# Kahn–Briat model: exchange from natural magnetic orbitals

Two centres A and B carry one unpaired electron each, in orbitals $a$ and $b$ with overlap $S=\langle a|b\rangle$. With the spin Hamiltonian $\hat H=-J\,\mathbf S_A\cdot\mathbf S_B$ and dimensionless spins, the model gives, to leading order in $S$,

$$J=2k+4\beta S,\qquad J_{AF}\equiv 4\beta S=-2|S|\sqrt{\Delta^2-\delta^2}\quad(\beta S<0).$$

Here $k$ is an exchange integral, $\beta$ a resonance integral, $\Delta$ the gap between the two singly occupied molecular orbitals of the triplet, and $\delta$ the level difference of the orthogonalised magnetic orbitals. If symmetry enforces $S=0$, then $J=2k>0$ remains and the coupling is ferromagnetic.

## The pair and its symmetry

The model system is a Cu(II)–V(IV)O defect pair in an oxide film. Cu$^{2+}$ has the configuration 3d$^9$ and V$^{4+}$ has 3d$^1$, so each centre has spin 1/2.

We assume a planar unit with Cu at $(0,0)$, V at $(d,d)$ and bridging oxygens at $(d,0)$ and $(0,d)$. The vanadyl oxygen lies on the line through V along $z$. We further assume that the surroundings respect the mirror plane $x=y$, which contains both metals and the vanadyl oxygen.

A natural magnetic orbital is the singly occupied orbital of one fragment, that is, of one metal with its ligands, bridge included. We take the following two:

- $a$ has the symmetry of $x^2-y^2$ about Cu. The mirror exchanges $x$ and $y$, so $a\to-a$.
- $b$ has the symmetry of $(x-d)(y-d)$ about V. The mirror leaves it unchanged, so $b\to b$.

The integrand $ab$ is odd under the mirror, hence $S=0$. This is strict orthogonality. It holds with the oxygen tails included, because each tail has the symmetry of its orbital. A distortion that removes the mirror permits $S\neq0$, so the derivations below keep $S$ general.

## Definitions shared by both routes

All other electrons are frozen in closed shells. The two active electrons obey

$$\hat H_{el}=h(1)+h(2)+g(1,2),\qquad g=\frac{e^2}{4\pi\varepsilon_0 r_{12}},$$

where $h$ contains the kinetic energy, the nuclei and the closed shells. The orbitals are real and normalised, with $|S|<1$. We write

$$(pq|rs)=\iint p(1)q(1)\,g\,r(2)s(2)\,d\tau_1d\tau_2 .$$

The integrals of the model are

$$j=(aa|bb),\quad k_0=(ab|ab),\quad k=k_0-S^2j,\quad \beta=h_{ab}-\tfrac12S(h_{aa}+h_{bb}).$$

The subtractions make the result independent of energy zeros. Adding a constant $C$ to $h$ adds $CS$ to $h_{ab}$ and $2C$ to $h_{aa}+h_{bb}$, so $\beta$ is unchanged. Adding $C$ to $g$ adds $CS^2$ to $k_0$ and $C$ to $j$, so $k$ is unchanged.

**Sign of $J$.** The operator $\mathbf S_A\cdot\mathbf S_B$ equals $-3/4$ in the singlet and $+1/4$ in the triplet. Therefore

$$J=E_S-E_T,$$

and a positive $J$ puts the triplet lower.

**Meaning of $\Delta$.** Let $\varphi_1,\varphi_2$ be an orthonormal basis of the space spanned by $a$ and $b$. In the triplet both are occupied with parallel spins. The mean field of these two electrons has the elements

$$G_{pq}=\sum_{i=1,2}\left[(pq|ii)-(pi|iq)\right].$$

For $p=q$ this gives $G_{11}=G_{22}=(11|22)-(12|12)$. For $p\neq q$ the terms cancel in pairs and $G_{12}=0$. Within this space the field is thus a constant, and the orbital gap $\Delta$ of the triplet equals the gap between the two eigenvalues of $h$ in the same space.

## Route 1: valence-bond eigenvalue problem

Work directly with the non-orthogonal products

$$u=a(1)b(2),\qquad v=b(1)a(2).$$

Their overlaps and energies are

$$\langle u|u\rangle=\langle v|v\rangle=1,\qquad \langle u|v\rangle=S^2,$$

$$\langle u|\hat H_{el}|u\rangle=\langle v|\hat H_{el}|v\rangle=h_{aa}+h_{bb}+j\equiv A,$$

$$\langle u|\hat H_{el}|v\rangle=2Sh_{ab}+k_0\equiv B.$$

In $B$, each one-electron term contributes $h_{ab}$ for one electron times $S$ for the other.

**Step 1: shift the energy zero to $A$.** The diagonal elements vanish, and the off-diagonal element becomes

$$B-S^2A=2S\left[h_{ab}-\tfrac12S(h_{aa}+h_{bb})\right]+k_0-S^2j=2\beta S+k .$$

**Step 2: solve.** Exchange of the electrons swaps $u$ and $v$, so the eigenfunctions are $u\pm v$. By the Pauli principle the symmetric one is the spin singlet and the antisymmetric one the triplet. Their energies are

$$E_S=A+\frac{k+2\beta S}{1+S^2},\qquad E_T=A-\frac{k+2\beta S}{1-S^2}.$$

**Step 3: subtract.**

$$J=(k+2\beta S)\left[\frac1{1+S^2}+\frac1{1-S^2}\right]=\frac{2k+4\beta S}{1-S^4}.$$

For $S^4\ll1$ this is $J=2k+4\beta S$.

**Step 4: replace $\beta$ by a gap.** Let $\delta_0=|h_{aa}-h_{bb}|$, and measure one-electron energies $\epsilon$ from the mean of $h_{aa}$ and $h_{bb}$. The secular determinant is

$$\left(\tfrac12\delta_0-\epsilon\right)\left(-\tfrac12\delta_0-\epsilon\right)-(\beta-S\epsilon)^2=0,$$

which expands to

$$(1-S^2)\epsilon^2+2\beta S\epsilon-\left(\beta^2+\tfrac14\delta_0^2\right)=0 .$$

The difference of its roots is

$$\Delta=\frac{\sqrt{4\beta^2+(1-S^2)\delta_0^2}}{1-S^2}.$$

Define $\delta=\delta_0/\sqrt{1-S^2}$. Then

$$\Delta^2-\delta^2=\frac{4\beta^2}{(1-S^2)^2},\qquad |\beta|=\tfrac12(1-S^2)\sqrt{\Delta^2-\delta^2}.$$

With $\beta S<0$, the part of $J$ that contains $\beta$ becomes

$$\frac{4\beta S}{1-S^4}=-\frac{2|S|}{1+S^2}\sqrt{\Delta^2-\delta^2},$$

which for $S^2\ll1$ is the second form of the result.

**Step 5: strict orthogonality.** Setting $S=0$ in Step 3 gives $J=2k$ with $k=k_0$.

## Route 2: orthogonal orbitals and configurations

This route starts from an orthonormal pair $\bar a,\bar b$ and treats overlap as an admixture of ionic configurations.

**Step 1: orthogonalise.** Write

$$a=c\,\bar a+s\,\bar b,\qquad b=s\,\bar a+c\,\bar b,\qquad c^2+s^2=1,\quad 2cs=S,\quad c>|s| .$$

In the new basis $h$ has levels $e_a,e_b$ and coupling $t$. With $\delta=|e_a-e_b|$, diagonalising the 2 × 2 matrix gives

$$\Delta=\sqrt{\delta^2+4t^2}.$$

This identifies $\delta$ as the level difference of the orthogonalised orbitals.

**Step 2: expand the states.** The antisymmetric combination is

$$a(1)b(2)-b(1)a(2)=(c^2-s^2)\left[\bar a(1)\bar b(2)-\bar b(1)\bar a(2)\right],$$

so the triplet is unaffected by overlap apart from its norm. The symmetric combination is

$$a(1)b(2)+b(1)a(2)=\sqrt2\,(\Phi_N+S\,\Phi_I),$$

$$\Phi_N=\frac{\bar a(1)\bar b(2)+\bar b(1)\bar a(2)}{\sqrt2},\qquad \Phi_I=\frac{\bar a(1)\bar a(2)+\bar b(1)\bar b(2)}{\sqrt2}.$$

The covalent singlet of the magnetic orbitals therefore contains the ionic function $\Phi_I$ with relative amplitude $S$.

**Step 3: evaluate the energies.** Let $\bar j=(\bar a\bar a|\bar b\bar b)$, $\bar k=(\bar a\bar b|\bar a\bar b)$ and $X=(\bar a\bar a|\bar a\bar b)+(\bar b\bar b|\bar a\bar b)$. Let $U$ be the mean of $(\bar a\bar a|\bar a\bar a)$ and $(\bar b\bar b|\bar b\bar b)$. Then

$$E_T=e_a+e_b+\bar j-\bar k,\qquad E_N=e_a+e_b+\bar j+\bar k,$$

$$E_I=e_a+e_b+U+\bar k,\qquad \langle\Phi_N|\hat H_{el}|\Phi_I\rangle=2t+X .$$

The singlet energy is

$$E_S=\frac{E_N+2S(2t+X)+S^2E_I}{1+S^2}.$$

Subtracting $E_T$ gives

$$J=\frac{4tS}{1+S^2}+\left[2\bar k+\frac{2SX+S^2(U-\bar j)}{1+S^2}\right].$$

**Step 4: read off the antiferromagnetic part.** Step 1 gives $|t|=\tfrac12\sqrt{\Delta^2-\delta^2}$. For $tS<0$ the first term is

$$-\frac{2|S|}{1+S^2}\sqrt{\Delta^2-\delta^2},$$

whose leading order is the gap form of the result.

**Step 5: return to the magnetic orbitals.** Inserting the expansions of $a$ and $b$ yields

$$h_{aa}+h_{bb}=e_a+e_b+2St,\qquad h_{ab}=\tfrac12S(e_a+e_b)+t,$$

so that $\beta=(1-S^2)t$, and $\beta$ has the sign of $t$. For the two-electron part, the products $ab$, $aa$ and $bb$ give

$$k_0=\tfrac12S^2(U+\bar j)+SX+\bar k,$$

$$j=\tfrac12S^2U+\left(1-\tfrac12S^2\right)\bar j+SX+S^2\bar k .$$

Forming $k=k_0-S^2j$ and collecting terms,

$$k=(1-S^2)\left[(1+S^2)\bar k+SX+\tfrac12S^2(U-\bar j)\right].$$

The square bracket in Step 3 is therefore $2k/(1-S^4)$, and

$$J=\frac{2k+4\beta S}{1-S^4},$$

with the leading order $J=2k+4\beta S$.

**Step 6: strict orthogonality.** For $S=0$ the ionic amplitude vanishes, and $J=2\bar k=2k$.

## Why the remaining term is ferromagnetic

At $S=0$ the integral $k=k_0$ is the electrostatic self-energy integral of $\rho=ab$. With $\tilde\rho(\mathbf q)=\int\rho\,e^{-i\mathbf q\cdot\mathbf r}d^3r$,

$$k_0=\frac{e^2}{\varepsilon_0}\int\frac{d^3q}{(2\pi)^3}\,\frac{|\tilde\rho(\mathbf q)|^2}{q^2}>0,$$

provided that $\rho$ is not zero everywhere. Zero overlap requires $\rho$ to integrate to zero, not to vanish point by point. Hence $J=2k>0$.

## What each route assumes

Both routes assume:

- two active electrons in two real orbitals, with frozen closed shells and a spin-free Hamiltonian;
- a singlet built from $a(1)b(2)+b(1)a(2)$, without separately optimised charge transfer;
- $\beta S<0$ for the gap form, and $S^2\ll1$ for the leading-order forms.

**Route 1** takes the two covalent products as its entire variational space. Its first form needs no molecular orbitals. The gap enters in Step 4, where the triplet orbitals are assumed to stay in the space of $a$ and $b$.

**Route 2** assumes the same space from the start, through the orthonormal basis. Its singlet has the ionic amplitude fixed at $S$ relative to $\Phi_N$. Freeing the ionic amplitudes cannot raise the lowest singlet, by the variational principle, while the two-orbital triplet stays the same. The full two-orbital calculation thus gives a $J$ no larger than the model's.

With the mirror plane intact, this last restriction costs nothing for the covalent singlet. $\Phi_N$ is odd under the mirror, whereas $\bar a\bar a$ and $\bar b\bar b$ are even, so $\Phi_N$ is an eigenstate of the two-orbital problem. The splitting between it and the triplet is then $2k$ whether or not ionic configurations are admitted.

**Which $\delta$ to use.** The raw difference $\delta_0$ satisfies $\delta^2-\delta_0^2=S^2\delta^2$. Using $\delta_0$ in the gap form adds $S^2\delta^2$ to the radicand. If $\beta=-\lambda S$ with fixed $\lambda>0$, both this addition and $4\beta^2$ scale as $S^2$, so their ratio does not vanish as $S\to0$. For unlike centres the orthogonalised levels are therefore part of the leading-order result.

## Worked numbers for the model pair

Take the assumed values $k=$ 5 meV, $\lambda=$ 2 eV and $\delta=$ 1 eV, with $\beta=-\lambda S$. We keep $k$ fixed and compare the symmetric pair with a distorted pair of assumed overlap $S=$ 0.05. At temperature $T$ the triplet, with three states, has the Boltzmann share

$$p_T=\frac{3}{3+e^{-J/k_BT}} .$$

| Quantity | Mirror kept | Mirror broken |
|---|---|---|
| $S$ | 0 | 0.05 |
| $\beta$ (eV) | 0 | −0.100 |
| $2k$ (meV) | 10.0 | 10.0 |
| $4\beta S$ (meV) | 0 | −20.0 |
| $J$ (meV) | 10.0 | −10.0 |
| $p_T$ at 300 K | 0.815 | 0.671 |

The symmetric pair is ferromagnetic and the distorted pair antiferromagnetic. Under these assumptions $J$ changes sign where $2k=4\lambda S^2$:

$$S_c=\sqrt{\frac{k}{2\lambda}},$$

which is 0.0354 here.

$S$ is varied in the figure, which shows $J$ and its two parts $2k$ and $4\beta S$ for fixed $k=$ 5 meV and $\lambda=$ 2 eV, with $\beta=-\lambda S$. The ferromagnetic part stays constant while the antiferromagnetic part grows in magnitude as $S^2$, so $J$ falls from $2k$ at $S=0$ and passes through zero at $S_c$.

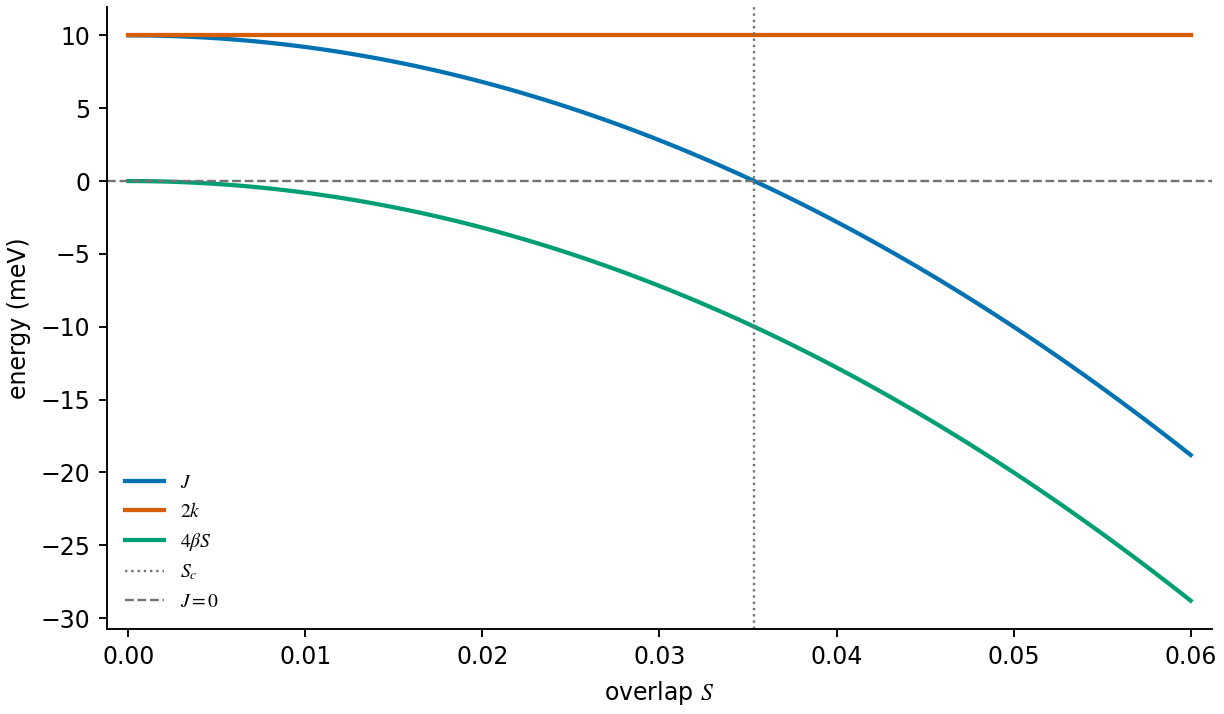

The gap form can be checked on the distorted pair. The assumed parameters give $\Delta=$ 1.0199 eV, and $-2|S|\sqrt{\Delta^2-\delta^2}$ is −20.05 meV. Putting the raw difference $\delta_0$ in place of $\delta$ changes this to −20.66 meV, a larger antiferromagnetic term than the model contains.